# Optimum read voltage of a tunnel junction with bias-dependent magnetoresistance

## Statement

A magnetic tunnel junction is read by applying a voltage $V>0$ and distinguishing the parallel state from the antiparallel state by the current. Let the parallel resistance $R_p$ be independent of voltage, and let the magnetoresistance ratio fall with bias as

$$T(V)=\frac{R_{ap}(V)-R_p}{R_p}=\frac{T_0}{1+V^2/V_h^2},\qquad T_0>0 .$$

Then the current difference between the two states is largest at

$$V^*=V_h\sqrt{1+T_0},\qquad \Delta I_{max}=\frac{V_h\,T_0}{2R_p\sqrt{1+T_0}} .$$

If breakdown restricts the voltage to $V\le V_c$ with $V_c<V^*$, the best read voltage is $V_c$ itself, and the current difference there is

$$\Delta I(V_c)=\Delta I_{max}\,\frac{2x_c}{1+x_c^2},\qquad x_c=\frac{V_c}{V^*} .$$

**Conventions.** Resistances are ratios $V/I$ at the applied voltage, not slopes $dV/dI$. The same voltage $V$ lies across the junction in both states, and there is no series resistance. The ratio $T$ is referred to $R_p$ and written as a pure number, so $T=1$ means 100 percent. Since $T(V_h)=T_0/2$, the parameter $V_h$ is called the half-TMR voltage.

## Problem 1. The current difference

Express the current difference $\Delta I=I_p-I_{ap}$ through $V$, $R_p$, $T_0$ and $V_h$.

**Solution.** The result is

$$\Delta I(V)=\frac{V}{R_p}\,\frac{T_0}{1+T_0+V^2/V_h^2} .$$

To prove it, write $R_{ap}=R_p(1+T)$. At equal voltage,

$$\Delta I=\frac{V}{R_p}-\frac{V}{R_p(1+T)}=\frac{V}{R_p}\,\frac{T}{1+T} .$$

Inserting $T(V)$ and multiplying numerator and denominator by $1+V^2/V_h^2$ gives

$$\frac{T}{1+T}=\frac{T_0}{1+V^2/V_h^2+T_0},$$

which is the stated form. The current difference is thus governed by $T/(1+T)$, the difference relative to the parallel current, and not by $T$ itself.

## Problem 2. The unrestricted optimum

Find the voltage that maximises $\Delta I$, and the maximum. Show that it is the global maximum over $V>0$.

**Solution.** The maximum lies at $V^*=V_h\sqrt{1+T_0}$ and equals $V_hT_0/(2R_p\sqrt{1+T_0})$.

Set $v=V/V_h$ and divide numerator and denominator by $v$:

$$\Delta I=\frac{V_hT_0}{R_p}\,\frac{1}{\dfrac{1+T_0}{v}+v} .$$

The two terms in the denominator are positive and have the fixed product $1+T_0$. By the inequality of arithmetic and geometric means their sum is at least $2\sqrt{1+T_0}$, with equality when the terms are equal, that is, when $v^2=1+T_0$. The smallest denominator gives the largest current difference, which proves both statements at once.

The derivative shows how the curve runs on either side:

$$\frac{d\,\Delta I}{dV}=\frac{T_0}{R_p}\,\frac{1+T_0-v^2}{(1+T_0+v^2)^2} .$$

It is positive for $V<V^*$ and negative for $V>V^*$. Hence $\Delta I$ rises strictly up to $V^*$ and falls strictly beyond it.

## Problem 3. Why the optimum lies above the half-TMR voltage

Compare $V^*$ with $V_h$. Find the magnetoresistance ratio that remains at $V^*$, and the share of $\Delta I_{max}$ obtained by reading at $V_h$.

**Solution.** Since $T_0>0$, the factor $\sqrt{1+T_0}$ exceeds 1 and $V^*>V_h$. Moreover,

$$T(V^*)=\frac{T_0}{2+T_0},\qquad \frac{\Delta I(V_h)}{\Delta I_{max}}=\frac{2\sqrt{1+T_0}}{2+T_0} .$$

The first expression follows from $V^{*2}/V_h^2=1+T_0$. For the second, Problem 1 gives $\Delta I(V_h)=V_hT_0/[R_p(2+T_0)]$, which is divided by the maximum from Problem 2.

The reason for the shift appears when the relative current difference $\eta=\Delta I/I_p=T/(1+T)$ is written with $V^*$ as its voltage scale:

$$\eta(V)=\frac{\eta_0}{1+V^2/V^{*2}},\qquad \eta_0=\frac{T_0}{1+T_0} .$$

This is the result of Problem 1 with $1+T_0$ taken out of the denominator. So $\eta$ has the same shape as $T$, but it falls to half its zero-bias value at $V^*$ instead of $V_h$. The current difference is the product of $V/R_p$, which grows with voltage, and $\eta$, which decays on the scale $V^*$. Its peak sits where $\eta$ has halved.

At this point $T(V^*)<1$ for every $T_0$. Even a junction with a very large zero-bias ratio is therefore read, at its optimum, with an antiparallel resistance below $2R_p$.

## Problem 4. One curve for all junctions

Write $\Delta I/\Delta I_{max}$ as a function of $x=V/V^*$ alone. Then find the lowest voltage that delivers a required fraction $f$ of the maximum, with $0<f<1$.

**Solution.** All junctions that obey the premises share the curve

$$\frac{\Delta I}{\Delta I_{max}}=g(x)=\frac{2x}{1+x^2},$$

and the lowest sufficient voltage is

$$V_{min}=V^*\,\frac{1-\sqrt{1-f^2}}{f} .$$

For the first result, use $\Delta I=(V/R_p)\,\eta_0/(1+x^2)$ from Problem 3. At $x=1$ this gives $\Delta I_{max}=V^*\eta_0/(2R_p)$, and division leaves $2x/(1+x^2)$.

For the second, the condition $g(x)=f$ is the quadratic equation

$$f x^2-2x+f=0,\qquad x_\pm=\frac{1\pm\sqrt{1-f^2}}{f} .$$

The product of the roots is 1, so $x_-<1<x_+$. Since $g$ rises up to $x=1$ and falls afterwards, the requirement $g\ge f$ is met exactly for $x_-\le x\le x_+$. The lower end gives $V_{min}$.

## Problem 5. A breakdown cap below the optimum

A barrier of thickness $t$ breaks down at the field $F$, taken as uniform across the barrier and independent of $t$. The read voltage may reach the fraction $s$ of the breakdown voltage, so

$$V_c=sFt .$$

Find the best permitted read voltage, the fraction of $\Delta I_{max}$ that is lost, and the barrier thickness below which the cap matters. Take $T_0$ and $V_h$ as independent of $t$.

**Solution.** The best permitted voltage is the smaller of $V_c$ and $V^*$. The cap matters for

$$t<t^*=\frac{V_h\sqrt{1+T_0}}{sF},$$

and the lost fraction is then

$$1-g(x_c)=\frac{(1-x_c)^2}{1+x_c^2},\qquad x_c=\frac{V_c}{V^*}=\frac{t}{t^*} .$$

If $V_c<V^*$, the whole permitted interval lies on the rising side of the curve found in Problem 2, and its upper end gives the largest $\Delta I$. If $V_c\ge V^*$, the unrestricted optimum is permitted. The boundary $V_c=V^*$ defines $t^*$. The loss follows from

$$1-\frac{2x_c}{1+x_c^2}=\frac{1+x_c^2-2x_c}{1+x_c^2} .$$

The numerator is a square, so the loss is of second order in the distance $1-x_c$ from the optimum. At the cap itself the slope is still positive, and a further increase of the permitted voltage would raise the signal.

## Problem 6. What improves a capped junction

The cap binds, $V_c<V^*$.

(a) At fixed $V_c$ and $R_p$, does a small relative increase of $T_0$ or an equal relative increase of $V_h$ raise the signal more?

(b) Can the signal be raised by thickening the barrier, which lifts the cap? Keep the junction area, $T_0$ and $V_h$ fixed, and let $R_p$ be proportional to $e^{t/\lambda}$.

**Solution.** (a) The increase of $T_0$ is worth more if $V_c<V_h$, and the increase of $V_h$ is worth more if $V_c>V_h$. With $v_c=V_c/V_h$, logarithmic differentiation of the result of Problem 1 gives

$$\frac{\partial\ln\Delta I}{\partial\ln T_0}=\frac{1+v_c^2}{1+T_0+v_c^2},\qquad
\frac{\partial\ln\Delta I}{\partial\ln V_h}=\frac{2v_c^2}{1+T_0+v_c^2} .$$

The denominators agree, and the numerators differ by $1-v_c^2$. The half-TMR voltage thus keeps a role in the capped problem: it separates the two cases.

(b) No, if $t\ge\lambda$. Let $S(t)$ be the current difference at the best permitted voltage. For $t<t^*$ it is proportional to $e^{-t/\lambda}g(t/t^*)$, so that

$$\frac{d\ln S}{d\ln t}=\frac{1-(t/t^*)^2}{1+(t/t^*)^2}-\frac{t}{\lambda} .$$

The first term is the gain from the higher cap and is smaller than 1. The second is the cost of the higher resistance and is at least 1 when $t\ge\lambda$. The sum is negative. For $t\ge t^*$ the junction is read at $V^*$, and $S$ is proportional to $e^{-t/\lambda}$, which also falls. Since $S$ is continuous at $t^*$, it decreases over the whole range $t\ge\lambda$.

## Problem 7. Reading a thin-barrier junction

A model memory cell has a barrier of thickness 0.9 nm. Its assumed parameters are $T_0$ = 2, $V_h$ = 0.6 V, $R_p$ = 5000 Ω, a breakdown field $F$ = 1.0 V/nm and a resistance decay length $\lambda$ = 0.1 nm. The read voltage may reach the fraction $s$ = 0.6 of the breakdown voltage, and the sense amplifier requires a current difference of at least 40 µA.

Find the read voltage, the signal, the permitted voltage window and the effect of thickening the barrier until the cap no longer binds.

**Solution.** The cell is to be read at its cap, $V_c$ = 0.540 V, where the current difference is 56.7 µA.

*The cap binds.* The unrestricted optimum would be $V^*$ = 1.04 V. The breakdown voltage $Ft$ is 0.900 V, which is lower, so the optimum cannot be reached even without a safety margin. With the margin, $x_c$ = 0.520. By Problem 5 the best permitted voltage is $V_c$.

*The signal.* The two operating points compare as follows. The column for $V^*$ is the continuation of the model without breakdown.

| Quantity | At the cap $V_c$ | At $V^*$, breakdown ignored |
|---|---|---|
| Voltage (V) | 0.540 | 1.04 |
| Ratio $T(V)$ | 1.10 | 0.500 |
| Parallel current (µA) | 108 | 208 |
| Antiparallel current (µA) | 51.3 | 139 |
| Current difference (µA) | 56.7 | 69.3 |

The capped cell keeps the fraction $g(x_c)$ = 0.818 of the maximum, although its voltage is the fraction 0.520 of $V^*$. The relative loss of signal is smaller than the relative reduction of voltage because the relative current difference $\eta$ is larger at $V_c$ than at $V^*$.

*The window.* The required current difference is the fraction $f$ = 0.577 of $\Delta I_{max}$. Problem 4 gives the lowest sufficient voltage, $V_{min}$ = 0.330 V. The permitted window runs from there to $V_c$ and has a width of 0.210 V. The upper end of the unrestricted window, $V^*x_+$, lies above $V^*$ and is replaced by the cap.

The signal at the cap $V_c$ is smaller than the maximum at $V^*$ but larger than the required 40 µA, as the plot of $\Delta I(V)$ shows for $T_0$ = 2, $V_h$ = 0.6 V and $R_p$ = 5000 Ω, with breakdown ignored. The rising curve crosses the required level at $V_{min}$, and the permitted window extends from this crossing to the line at $V_c$.

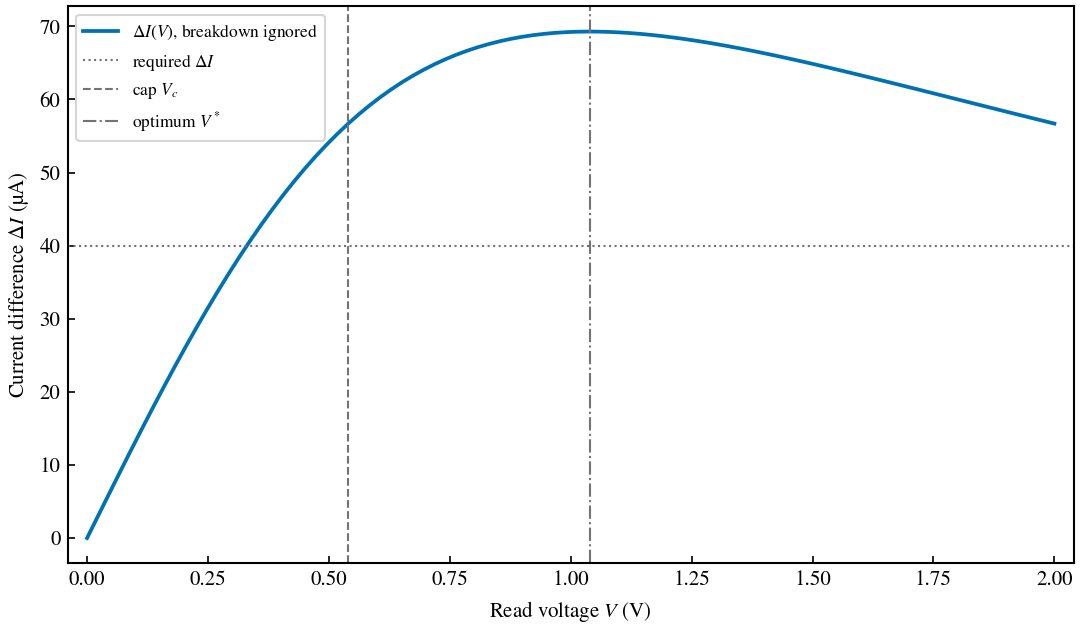

*The levers.* Here $V_c<V_h$, so Problem 6 favours $T_0$. The logarithmic sensitivities are 0.475 for $T_0$ and 0.425 for $V_h$.

*A thicker barrier.* The cap would cease to bind at $t^*$ = 1.73 nm. The parallel resistance would then have grown by the factor $e^{(t^*-t)/\lambda}$ = 4110, and the current difference at the newly permitted optimum would be 0.0169 µA. This is below the capped signal of the thin barrier and below the requirement of the sense amplifier. In this model the thin junction read at its cap gives the larger signal, even though it never reaches the peak of its own curve.